## Wrap-around contact with a conducting end face: limits and scaling

A nanowire of uniform cross-section enters a metal sleeve at $x=0$ and ends at a metal cap at $x=L$. Let $A$ be the area and $P$ the perimeter of the cross-section, $\rho$ the resistivity of the wire, and $\rho_c$ the specific contact resistivity (resistance times area) of the interface with the metal. The premises are:

- Conduction is ohmic, and $\rho$ is uniform over the whole cross-section.
- The metal is an equipotential, taken as the zero of potential.
- The potential $V(x)$ in the wire is uniform over each cross-section.
- Sleeve and cap have the same $\rho_c$, until a separate value is introduced for the cap.

The current $I(x)$ counts as positive toward the cap. The contact conductance is $G=I(0)/V(0)$, so the resistance $R=1/G$ is measured from the mouth of the sleeve.

### The conductance

Ohm's law along the wire and current loss through the sleeve give

$$\frac{dV}{dx}=-\frac{\rho}{A}I,\qquad \frac{dI}{dx}=-\frac{P}{\rho_c}V,\qquad I(L)=\frac{A}{\rho_c}V(L).$$

Define

$$L_T=\sqrt{\frac{\rho_c A}{\rho P}},\quad Z=\sqrt{\frac{\rho\rho_c}{PA}},\quad u=\frac{L}{L_T},\quad h=\frac{A}{\rho_c}Z=\sqrt{\frac{\rho A}{\rho_c P}}.$$

With $s=x/L_T$ the equations become $V''=V$ and $ZI=-V'$, where primes denote derivatives with respect to $s$. The end condition is $-V'(u)=hV(u)$. It is met by

$$V\propto\cosh(u-s)+h\sinh(u-s).$$

Evaluating $-V'/V$ at $s=0$ and dividing numerator and denominator by $\cosh u$ gives

$$G=\frac1Z\,\frac{\tanh u+h}{1+h\tanh u}.$$

### Dimensional analysis

The line equations and the end condition contain the material and the cross-section through three combinations: $\rho/A$, $P/\rho_c$ and $A/\rho_c$. Together with $L$ and $G$ these are five quantities built from two independent dimensions, resistance and length. Three dimensionless groups remain, and $GZ$, $u$ and $h$ are a complete set. The ratio and the product of $u$ and $h$ are

$$\frac uh=\frac{PL}{A}\equiv\lambda,\qquad uh=\frac{\rho L}{\rho_c}.$$

The first is the ratio of sleeve area to cap area. The second compares the length with $\rho_c/\rho$. Also $h=A/(PL_T)$, so $h$ is the length $A/P$ measured in transfer lengths. For a round wire of radius $a$, $A/P=a/2$.

### The condition on $h$

The assumption of a uniform cross-sectional potential limits $h$. In a round wire under a long sleeve, Laplace's equation has the axially decaying solution $J_0(\kappa r)e^{-\kappa x}$. Equating the radial current density at $r=a$ to $V/\rho_c$ gives

$$\kappa a\,\frac{J_1(\kappa a)}{J_0(\kappa a)}=B,\qquad B=\frac{\rho a}{\rho_c}=2h^2.$$

For small argument $y$, $yJ_1(y)/J_0(y)=y^2/2+y^4/16+\dots$. Hence the smallest root satisfies, through first relative order in $B$,

$$(\kappa a)^2=\frac{2B}{1+B/4},\qquad \frac1\kappa=L_T\left(1+\frac{h^2}{4}+\dots\right).$$

The first correction is thus the replacement of $\rho_c$ by $\rho_c+\rho a/4$ in the decay length. The line equations require $h^2\ll1$. With one $\rho_c$ for sleeve and cap, large $h$ therefore lies outside the premises.

### Small $h$: the cap as extra sleeve

Subtracting the conductance of the sleeve without a conducting cap gives the gain

$$\Delta G=\frac{A}{\rho_c}\,\frac{\operatorname{sech}^2u}{1+h\tanh u}.$$

At fixed $u$ its expansion yields

$$GZ=\tanh u+h\,\operatorname{sech}^2u-h^2\tanh u\,\operatorname{sech}^2u+\dots$$

The addition theorem of the hyperbolic tangent gives an equivalent form for $h<1$:

$$G=\frac1Z\tanh\frac{L+\delta}{L_T},\qquad \delta=L_T\operatorname{artanh}h=\frac AP\left(1+\frac{h^2}{3}+\dots\right).$$

To leading order the cap acts as an additional sleeve length $A/P$, which is half the radius of a round wire. The term $h^2/3$ belongs to the line equations. The transverse correction has the same order, so this term alone does not give the next order of the three-dimensional problem.

### Short and long sleeves

At fixed $h$ and small $u$,

$$GZ=h+(1-h^2)u-h(1-h^2)u^2+\dots$$

The first term is the cap conductance $A/\rho_c$. If $u$ and $h$ are both small and of any ratio, the expansion must keep them together:

$$GZ=(u+h)-\frac{u(u^2+3uh+3h^2)}{3}+\dots$$

Inverting this and using $Zu=\rho L/A$ gives

$$R=\frac{\rho_c}{A+PL}+\frac{\rho L}{A}\,\frac{\lambda^2+3\lambda+3}{3(1+\lambda)^2}+\dots$$

The leading term is the area law: sleeve and cap conduct in parallel. The next term is the axial resistance with a weight fixed by $\lambda$. For $\lambda\to0$ the weight tends to 1, because all the current crosses the full length to reach the cap. For $\lambda\to\infty$ it tends to $1/3$, because the current leaves uniformly along the sleeve.

The transverse correction is also of first order in $\rho$. For a round wire with $\lambda\gg1$, replacing $\rho_c$ by $\rho_c+\rho a/4$ adds $\rho/(8\pi L)$ to $R$. Its ratio to the axial term $\rho L/(3\pi a^2)$ is $3a^2/(8L^2)$, so the axial term dominates when $L\gg a$.

For large $u$, write $\tanh u$ in terms of $e^{-2u}$:

$$GZ=\frac{1-re^{-2u}}{1+re^{-2u}}=1-2re^{-2u}+\dots,\qquad r=\frac{1-h}{1+h}.$$

The conductance saturates at $1/Z=PL_T/\rho_c$. In the same limit the cap's gain relative to this value is $4he^{-2u}/(1+h)$ to leading order.

### Where the crossovers lie

Two lengths divide the range of $L$ when $h\ll1$. Cap and sleeve have equal interface conductance at $L=A/P$, or $u=h$. The area law meets the saturated value at

$$L_\times=L_T-\frac AP=L_T(1-h).$$

| Range | Leading conductance | Dependence on $L$ |
|---|---|---|
| $L\ll A/P$ | $A/\rho_c$ | none |
| $A/P\ll L\ll L_T$ | $PL/\rho_c$ | linear |
| $L\gg L_T$ | $1/Z$ | none |

**Contact resistivity.** At fixed geometry and $\rho$, the condition $u=1$ lies at $\rho_c=\rho PL^2/A$. Well above it $G\propto\rho_c^{-1}$. Below it $G\propto\rho_c^{-1/2}$, within the window

$$\frac{\rho A}{P}\ll\rho_c\ll\frac{\rho PL^2}{A}.$$

The lower bound is $h^2\ll1$. The two ends differ by the factor $\lambda^2$, so the window requires a sleeve area much larger than the cap area.

**Wire resistivity.** At fixed geometry and $\rho_c$, $G$ tends to the area law for $\rho\ll\rho_cA/(PL^2)$, with a correction linear in $\rho$. For $\rho_cA/(PL^2)\ll\rho\ll\rho_cP/A$ it varies as $\rho^{-1/2}$. The ratio of these bounds is again $\lambda^2$.

**Radius.** For a round wire at fixed $L$, $\rho$ and $\rho_c$, define the three radii

$$a_1=\frac{2\rho L^2}{\rho_c},\qquad a_2=2L,\qquad a_3=\frac{2\rho_c}{\rho}.$$

They correspond to $u=1$, $u=h$ and $h=1$. Successive radii have the common ratio $a_1/a_2=a_2/a_3=\rho L/\rho_c$. If this ratio is much less than 1, then

$$G\simeq\begin{cases}\pi\sqrt{2a^3/(\rho\rho_c)},&a\ll a_1,\\[2pt]2\pi aL/\rho_c,&a_1\ll a\ll a_2,\\[2pt]\pi a^2/\rho_c,&a_2\ll a\ll a_3.\end{cases}$$

The exponents of the radius are therefore $3/2$, 1 and 2. The scaling law changes at $a_1$ and $a_2$. Since $a/a_3=h^2$, the bound $a\ll a_3$ is the condition $h^2\ll1$ of the line equations.

### Numbers for a nanowire with cap and sleeve

Consider a round wire of radius 16 nm as a model of a doped InAs nanowire with a metal cap and sleeve. Its resistivity is assumed to be 10⁻³ Ω cm and its specific contact resistivity 10⁻⁷ Ω cm². The results are those of the model and are not measured properties of InAs. They are

- transfer length $L_T$: 89.4 nm;
- characteristic resistance $Z$: 1110 Ω;
- end-face parameter $h$: 0.0894, with $h^2$ equal to 0.00800;
- equivalent cap length $\delta$: 8.02 nm;
- crossover length $L_\times$: 81.4 nm.

The table compares the resistance without and with the conducting cap. The column "short" uses the area law plus the axial term; "long" uses $Z(1+2re^{-2u})$, the leading inverse of the long-sleeve expansion.

| $L$ (nm) | Sleeve alone (Ω) | Sleeve and cap (Ω) | Short (Ω) | Long (Ω) |
|---|---|---|---|---|
| 4 | 2.49 × 10⁴ | 8320 | 8320 | 2810 |
| 30 | 3440 | 2770 | 2770 | 2060 |
| 100 | 1380 | 1330 | 1370 | 1310 |
| 300 | 1110 | 1110 | 1600 | 1110 |

At 100 nm, the short form lies 2.87 % above the full line result and the long form 1.47 % below it. 

With the conducting cap the resistance levels off for sleeves much shorter than $A/P$, while that of the sleeve alone keeps rising as $L$ decreases; well beyond $L_T$ the two agree. The short form follows the full line result at small $L$ and turns upward beyond $L_T$, where the long form takes over. The curves show $R$ against $L$ at fixed radius 16 nm, resistivity 10⁻³ Ω cm and specific contact resistivity 10⁻⁷ Ω cm², the last being the same for sleeve and cap.

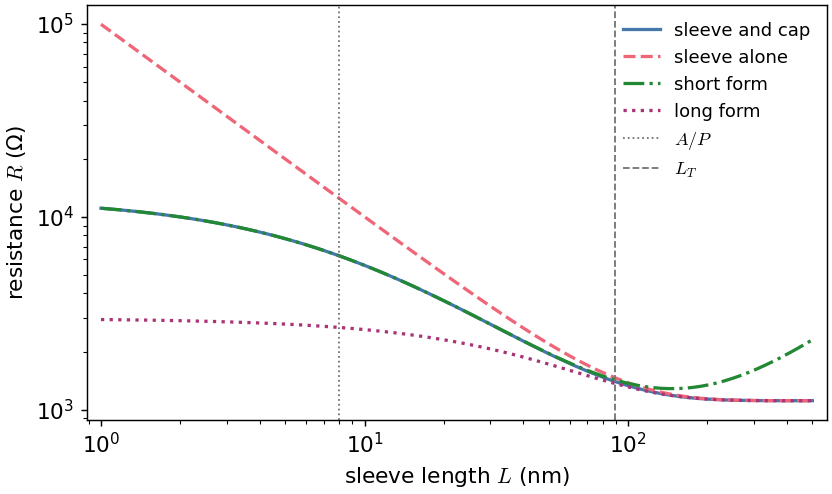

The length needed to reach a fraction $f$ of the saturated conductance, with $h<f<1$, is

$$L_f=L_T(\operatorname{artanh}f-\operatorname{artanh}h).$$

For $f$ equal to 0.9 this is 124 nm with the cap and 132 nm without it. The difference is $\delta$.

For a sleeve of 100 nm, the radii $a_1$, $a_2$ and $a_3$ are 20 nm, 200 nm and 2000 nm. At the chosen radius, the bounds of the square-root window in $\rho_c$ are 8.00 × 10⁻¹⁰ Ω cm² and 1.25 × 10⁻⁷ Ω cm².

### A cap with its own contact resistivity

Let the cap have specific contact resistivity $\rho_e$, while the sleeve keeps $\rho_c$. The end conductance is then $A/\rho_e$, and $h$ in the conductance formula is replaced by

$$h_e=\frac{AZ}{\rho_e}=h\frac{\rho_c}{\rho_e}.$$

This parameter can be large while the sleeve still satisfies $h^2\ll1$. Differentiation gives

$$\frac{\partial G}{\partial L}=\frac{1}{ZL_T}\,\frac{1-h_e^2}{(\cosh u+h_e\sinh u)^2}.$$

For $h_e<1$ a longer sleeve raises $G$. At $h_e=1$, or $\rho_e=h\rho_c$, $G=1/Z$ for every length. For $h_e>1$ a longer sleeve lowers $G$, because it places more wire between the mouth and the low-resistance cap. At fixed $u$, the limit of large $h_e$ is

$$R=Z\tanh u+\frac{\rho_e}{A}\operatorname{sech}^2u+\dots$$

In the model wire the length-independent case lies at $\rho_e$ equal to 8.94 × 10⁻⁹ Ω cm². With an assumed $\rho_e$ of 10⁻⁹ Ω cm², $h_e$ is 8.94. The resistance is then 467 Ω for a sleeve of 30 nm and 937 Ω for one of 100 nm. For the shorter sleeve the two-term limit gives 471 Ω. The increase with length follows from $h_e>1$.